\section*{Critical thickness of a heavily boron-doped diamond layer}

The $p^+$ layer of a pseudo-vertical Schottky diode lies between an undoped diamond substrate and the drift layer, and carries the current sideways to the ohmic contact. If boron changes the lattice parameter, a $p^+$ layer that keeps the in-plane spacing of its substrate is strained. We derive the critical thickness $h_c$ above which a dislocation threading through the layer lowers the total energy by gliding sideways and leaving a misfit segment in the interface. The derivation compares two energies per unit length of that segment: the work supplied by the doping stress and the energy needed to create the line.

\subsection*{Premises and conventions}

The interface is the plane $z=0$ and the layer occupies $0<z<h$. Tensile stress and strain are positive. The result holds under the following premises.

\begin{enumerate}
\item Layer and substrate are isotropic and linearly elastic, with the same shear modulus $\mu$ and Poisson ratio $\nu$. The substrate is a half-space free of misfit stress. The layer is laterally infinite, and its top surface is flat and free of traction, so we consider the stage before the drift layer is grown.
\item The boron concentration $[\mathrm{B}]$ is uniform in the layer. The stress-free lattice parameter $a$ of the layer differs from the substrate value $a_0$ according to
\begin{equation}
a=a_0(1+f),\qquad f=\beta[\mathrm{B}],
\label{eq:misfit}
\end{equation}
with an assumed constant coefficient $\beta>0$. The misfit satisfies $f\ll1$ and is kept to first order.
\item A single dislocation already threads from the substrate to the surface. Its arm in the layer glides without friction and without changing shape, and leaves a straight misfit segment in the interface that is long compared with $h$.
\item The Burgers vector $\mathbf b$ has length $b\ll h$. The dislocation core has a radius $r_0$ of the order of $b$ and an energy per unit length $E_{\mathrm{core}}$ that is independent of $h$.
\end{enumerate}

The misfit segment runs along $y$, so $x$ is the in-plane normal to the line. Let $\alpha$ be the angle between $\mathbf b$ and the line, and $\gamma$ the angle between $\mathbf b$ and the $x$ axis, both taken between $0$ and $\pi/2$:
\begin{equation}
|b_y|=b\cos\alpha,\qquad |b_x|=b\cos\gamma .
\label{eq:angles}
\end{equation}
We require $\cos\gamma>0$.

\subsection*{Step 1: stress in the coherent layer}

A coherent layer is forced from its own spacing $a$ to the spacing $a_0$ in both in-plane directions. Its elastic strains there are
\begin{equation}
\varepsilon_{xx}=\varepsilon_{yy}=\frac{a_0-a}{a}=-\frac{f}{1+f}\simeq-f ,
\end{equation}
and the shear strains vanish. Hooke's law, with summation over $k$, reads
\begin{equation}
\sigma_{ij}=2\mu\left(\varepsilon_{ij}+\frac{\nu}{1-2\nu}\,\varepsilon_{kk}\,\delta_{ij}\right).
\label{eq:hooke}
\end{equation}
The stress is uniform and the surface is free, so $\sigma_{zz}=0$ throughout the layer. By Eq.~\eqref{eq:hooke} this means $(1-\nu)\varepsilon_{zz}-2\nu f=0$, and therefore
\begin{equation}
\varepsilon_{zz}=\frac{2\nu f}{1-\nu},\qquad
\varepsilon_{kk}=-\frac{2(1-2\nu)f}{1-\nu}.
\end{equation}
Inserting the trace into Eq.~\eqref{eq:hooke} gives a biaxial compression,
\begin{equation}
\sigma_{xx}=\sigma_{yy}=-\sigma_0,\qquad
\sigma_0=2\mu\,\frac{1+\nu}{1-\nu}\,f .
\label{eq:stress}
\end{equation}

\subsection*{Step 2: force on the threading arm}

The glide plane contains the $y$ axis and is inclined to the interface by an angle $\phi$, so its unit normal is $\mathbf n=(\sin\phi,0,\cos\phi)$. Its width across the layer is $h/\sin\phi$. When the threading arm advances by $dy$, it sweeps the area
\begin{equation}
dA=\frac{h\,dy}{\sin\phi},
\end{equation}
whatever its shape, because that shape is carried along unchanged.

The two faces of the swept area slip past each other by $\mathbf b$. By the Peach--Koehler relation, the doping stress does work of magnitude $|\mathbf b\cdot\boldsymbol\sigma\cdot\mathbf n|\,dA$ during this slip. Reversing the direction of glide reverses the sign of the work, and we choose the direction in which it is positive. From Eq.~\eqref{eq:stress} the traction is $\boldsymbol\sigma\cdot\mathbf n=(-\sigma_0\sin\phi,0,0)$, so the work is
\begin{equation}
dW=\sigma_0|b_x|\sin\phi\,\frac{h\,dy}{\sin\phi}.
\end{equation}
The inclination cancels. With Eq.~\eqref{eq:angles}, the driving force is
\begin{equation}
F=\frac{dW}{dy}=\sigma_0\,b\,h\cos\gamma .
\label{eq:force}
\end{equation}
It is proportional to the thickness and to the component of $\mathbf b$ that lies in the interface at right angles to the line.

\subsection*{Step 3: energy of the misfit segment}

The same advance $dy$ adds a length $dy$ of dislocation at depth $h$. To find its energy, split $\mathbf b$ into a screw part $b_s=b\cos\alpha$ and an edge part $b_e=b\sin\alpha$. Take polar coordinates $(r,\theta)$ about the line, with $\theta$ measured from the edge part. For $r\ll h$ the stresses are the Volterra fields of a dislocation in an infinite isotropic medium:
\begin{equation}
\sigma_{\theta y}=\frac{\mu b_s}{2\pi r},\qquad
\sigma_{rr}=\sigma_{\theta\theta}=-\frac{D\sin\theta}{r},\qquad
\sigma_{r\theta}=\frac{D\cos\theta}{r},
\end{equation}
where $D=\mu b_e/[2\pi(1-\nu)]$. The edge field is one of plane strain, so $\sigma_{yy}=\nu(\sigma_{rr}+\sigma_{\theta\theta})$. The elastic energy density is then
\begin{equation}
w=\frac{\sigma_{\theta y}^2}{2\mu}
+\frac{\sigma_{rr}^2+\sigma_{\theta\theta}^2-\nu(\sigma_{rr}+\sigma_{\theta\theta})^2+2\sigma_{r\theta}^2}{4\mu},
\end{equation}
which contains no cross term between the screw and edge parts. Substituting the fields gives
\begin{equation}
w=\frac{\mu b_s^2}{8\pi^2r^2}+\frac{D^2}{2\mu r^2}\left(1-2\nu\sin^2\theta\right).
\end{equation}
The last bracket integrates to $2\pi(1-\nu)$ over a full turn. A cylindrical shell of thickness $dr$ therefore holds, per unit length, the energy
\begin{equation}
dr\int_0^{2\pi}w\,r\,d\theta=K\,\frac{dr}{r},
\label{eq:shell}
\end{equation}
with the energy factor
\begin{equation}
K=\frac{\mu}{4\pi}\left(b_s^2+\frac{b_e^2}{1-\nu}\right)
=\frac{\mu b^2\,(1-\nu\cos^2\alpha)}{4\pi(1-\nu)}.
\label{eq:K}
\end{equation}

The free surface supplies the outer length scale. A dislocation at zero depth is a stress-free surface step, so the field of one at depth $h$ is that of a pair of opposite dislocations a distance $h$ apart. It falls off as $1/r^2$ for $r\gg h$, and the energy integral converges.

The depth is the single length in the geometry of the half-space. Every stress component thus has the form $\mu b/r$ times a function of $r/h$ and $\theta$, and the elastic energy $E_{\mathrm{el}}$ per unit length outside the core is a function of the ratio $h/r_0$. For $r_0\ll h$, enlarging the core by $dr_0$ removes the shell energy of Eq.~\eqref{eq:shell}, so $\partial E_{\mathrm{el}}/\partial r_0=-K/r_0$. The function of $h/r_0$ with this derivative is
\begin{equation}
E_{\mathrm{el}}=K\left[\ln\frac{h}{r_0}+c_0\right],
\label{eq:elastic}
\end{equation}
where $c_0$ is independent of $h$ and $r_0$.

A pure screw dislocation shows this form explicitly. An opposite image at height $h$ above the surface cancels the surface traction. With $s$ the distance from the line towards the surface, the work of slipping the cut between core and surface is
\begin{equation}
\frac b2\int_{r_0}^{h}\frac{\mu b}{2\pi}\left(\frac1s+\frac1{2h-s}\right)ds
=\frac{\mu b^2}{4\pi}\ln\frac{2h-r_0}{r_0}.
\end{equation}
For $r_0\ll h$ this is Eq.~\eqref{eq:elastic} with $c_0=\ln2$.

Adding the core energy to Eq.~\eqref{eq:elastic} and collecting the terms that are independent of $h$ gives the full line energy,
\begin{equation}
E=K\left[\ln\frac hb+c\right],\qquad
c=c_0+\ln\frac{b}{r_0}+\frac{E_{\mathrm{core}}}{K}.
\label{eq:line}
\end{equation}
Since $c$ contains the core energy, it is a parameter of the model. We assume $c=1$, which defines the Matthews--Blakeslee form.

\subsection*{Step 4: the balance}

An advance $dy$ changes the total energy by $(E-F)\,dy$. The misfit segment grows if $F>E$ and shrinks if $F<E$. Setting $F=E$ at $h=h_c$, and using Eqs.~\eqref{eq:stress}, \eqref{eq:force}, \eqref{eq:K} and \eqref{eq:line}, we obtain
\begin{equation}
2\mu\,\frac{1+\nu}{1-\nu}\,f\,b\,h_c\cos\gamma
=\frac{\mu b^2(1-\nu\cos^2\alpha)}{4\pi(1-\nu)}\left[\ln\frac{h_c}{b}+1\right].
\end{equation}
The common factor $\mu b/(1-\nu)$ cancels, so the shear modulus drops out. With Eq.~\eqref{eq:misfit}, the critical thickness obeys
\begin{equation}
\boxed{\,h_c=\frac{b\,(1-\nu\cos^2\alpha)}{8\pi(1+\nu)\,\beta[\mathrm{B}]\cos\gamma}\left[\ln\frac{h_c}{b}+1\right]}
\label{eq:hc}
\end{equation}

\subsection*{Step 5: choosing the root}

Equation~\eqref{eq:hc} is implicit. Define
\begin{equation}
\xi=\frac hb,\qquad
\Lambda=\frac{1-\nu\cos^2\alpha}{8\pi(1+\nu)f\cos\gamma},\qquad
g(\xi)=\xi-\Lambda(\ln\xi+1).
\end{equation}
Then $F-E=Kg/\Lambda$, and $h_c$ corresponds to a zero of $g$. The function is convex, grows without bound at both ends of the positive axis, and has its minimum $-\Lambda\ln\Lambda$ at $\xi=\Lambda$. For $\Lambda>1$ it therefore has two zeros. Because $g(1)=1-\Lambda<0$, the smaller zero lies at $h<b$ and violates premise 4. The larger zero lies at $\xi>\Lambda$, so it satisfies that premise when $\Lambda\gg1$. This zero is the critical thickness, and $F>E$ for every thicker layer.

To write it in closed form, put $u=\ln\xi+1$. At a zero, $\xi=\Lambda u=e^{u-1}$, which rearranges to $-u\,e^{-u}=-1/(e\Lambda)$. The larger zero has $u>1$ and so belongs to the lower real branch $W_{-1}$ of the Lambert function, the inverse of $t\mapsto te^t$ for $t\le-1$:
\begin{equation}
h_c=-b\,\Lambda\,W_{-1}\!\left(-\frac{1}{e\Lambda}\right).
\end{equation}

\subsection*{Step 6: consequences for layer design}

Taking the logarithm of Eq.~\eqref{eq:hc} and differentiating gives $(1-1/u)\,d\ln h_c=-d\ln[\mathrm{B}]$. Since $u-1=\ln(h_c/b)$,
\begin{equation}
\frac{d\ln h_c}{d\ln[\mathrm{B}]}=-\left[1+\frac{1}{\ln(h_c/b)}\right].
\label{eq:slope}
\end{equation}
The critical thickness thus falls faster than $1/[\mathrm{B}]$.

For a prescribed thickness $h$, the balance can be solved directly for the largest concentration at which the misfit segment does not grow:
\begin{equation}
[\mathrm{B}]_{\max}=\frac{b\,(1-\nu\cos^2\alpha)}{8\pi(1+\nu)\,\beta\,h\cos\gamma}\left[\ln\frac hb+1\right].
\label{eq:Bmax}
\end{equation}
The permitted boron content per unit area, $[\mathrm{B}]_{\max}h$, therefore grows logarithmically with thickness.

\subsection*{Numerical illustration: a thick $p^+$ layer}

A diode design calls for a $(001)$ layer with $h=2000\,\mathrm{nm}$ and $[\mathrm{B}]=3 \times 10^{20}\,\mathrm{cm^{-3}}$.

The compiled elastic constants of diamond at $300\,\mathrm{K}$ (Ioffe Institute) are $C_{11}=1079\,\mathrm{GPa}$, $C_{12}=124\,\mathrm{GPa}$ and $C_{44}=578\,\mathrm{GPa}$. We define the isotropic medium of premise 1 by their Voigt average, with bulk modulus $\kappa$:
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.
\end{equation}
This gives $\mu=538\,\mathrm{GPa}$ and $\nu=0.0674$.

We assume the round values $a_0=0.36\,\mathrm{nm}$ and $\beta=8 \times 10^{-25}\,\mathrm{cm^3}$, and we assume glide on $(111)$ with $\mathbf b=(a_0/2)[01\bar1]$. The results below rest on these choices and on $c=1$, and so belong to the model.

The glide plane meets the interface along $[\bar110]$, and the in-plane normal to that line is $[110]$. The scalar products of these directions with $\mathbf b$ give $\cos\alpha=\cos\gamma=1/2$, and the length of the Burgers vector is $b=a_0/\sqrt2=0.255\,\mathrm{nm}$. The misfit is $f=2.40 \times 10^{-4}$, the compressive stress is $\sigma_0=0.295\,\mathrm{GPa}$, and $\Lambda=305$. The larger root of Eq.~\eqref{eq:hc} is
\begin{equation}
h_c=693\,\mathrm{nm}.
\end{equation}
Here $h_c/b=2720$, in agreement with premise 4, and the logarithmic slope of Eq.~\eqref{eq:slope} is $-1.13$.

The planned layer is $2.9$ times as thick as this limit. At the planned thickness the driving force is $F=469\,\mathrm{eV/nm}$ and the line energy is $E=182\,\mathrm{eV/nm}$, so the misfit segment grows. Repeating the balance with an assumed core constant $c=0$ or $c=2$ gives $h_c=604\,\mathrm{nm}$ or $780\,\mathrm{nm}$, and the planned layer exceeds both.

With $c=1$, the design meets the criterion if the layer is thinned to $693\,\mathrm{nm}$ at the planned doping, or if the doping is lowered to $[\mathrm{B}]_{\max}=1.16 \times 10^{20}\,\mathrm{cm^{-3}}$ at the planned thickness, by Eq.~\eqref{eq:Bmax}. The first choice holds $2.08 \times 10^{16}$ boron atoms per square centimetre and the second $2.33 \times 10^{16}$, which is $12$ percent more.

The critical thickness falls slightly faster than $1/[\mathrm{B}]$, and the planned design, where the two marked lines cross, lies above all three curves, in the region where the misfit segment grows. The curves are the larger root of the balance $F=E$ for $c=0$, $1$ and $2$, with $\beta=8 \times 10^{-25}\,\mathrm{cm^3}$, $b=0.255\,\mathrm{nm}$, $\nu=0.0674$ and $\cos\alpha=\cos\gamma=1/2$ held fixed. The two ways of meeting the criterion are the points where the curve for $c=1$ cuts the lines of planned doping and planned thickness.

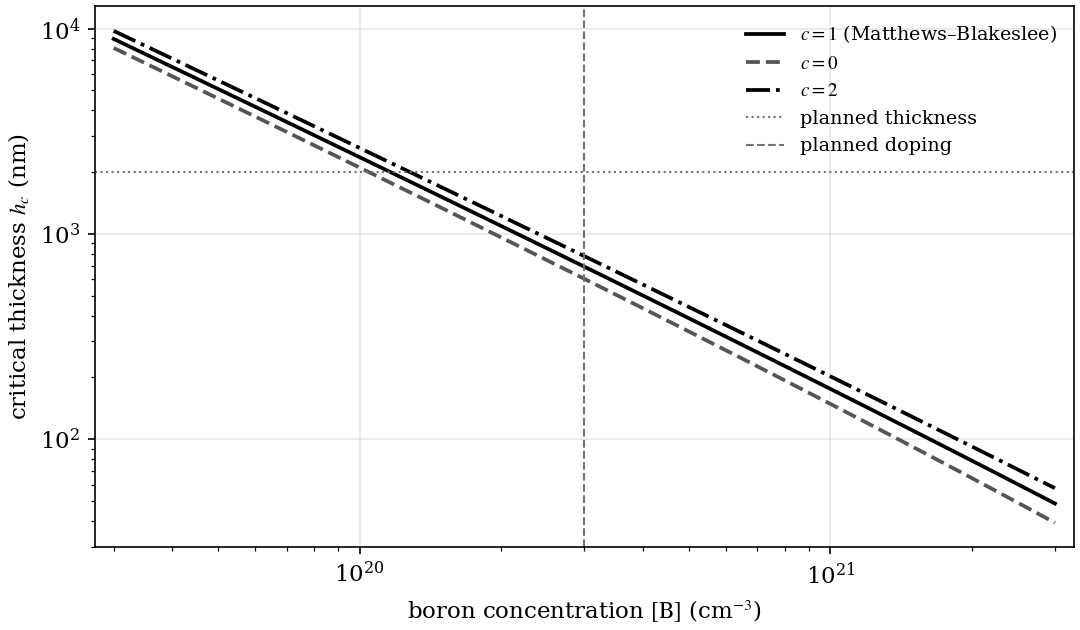

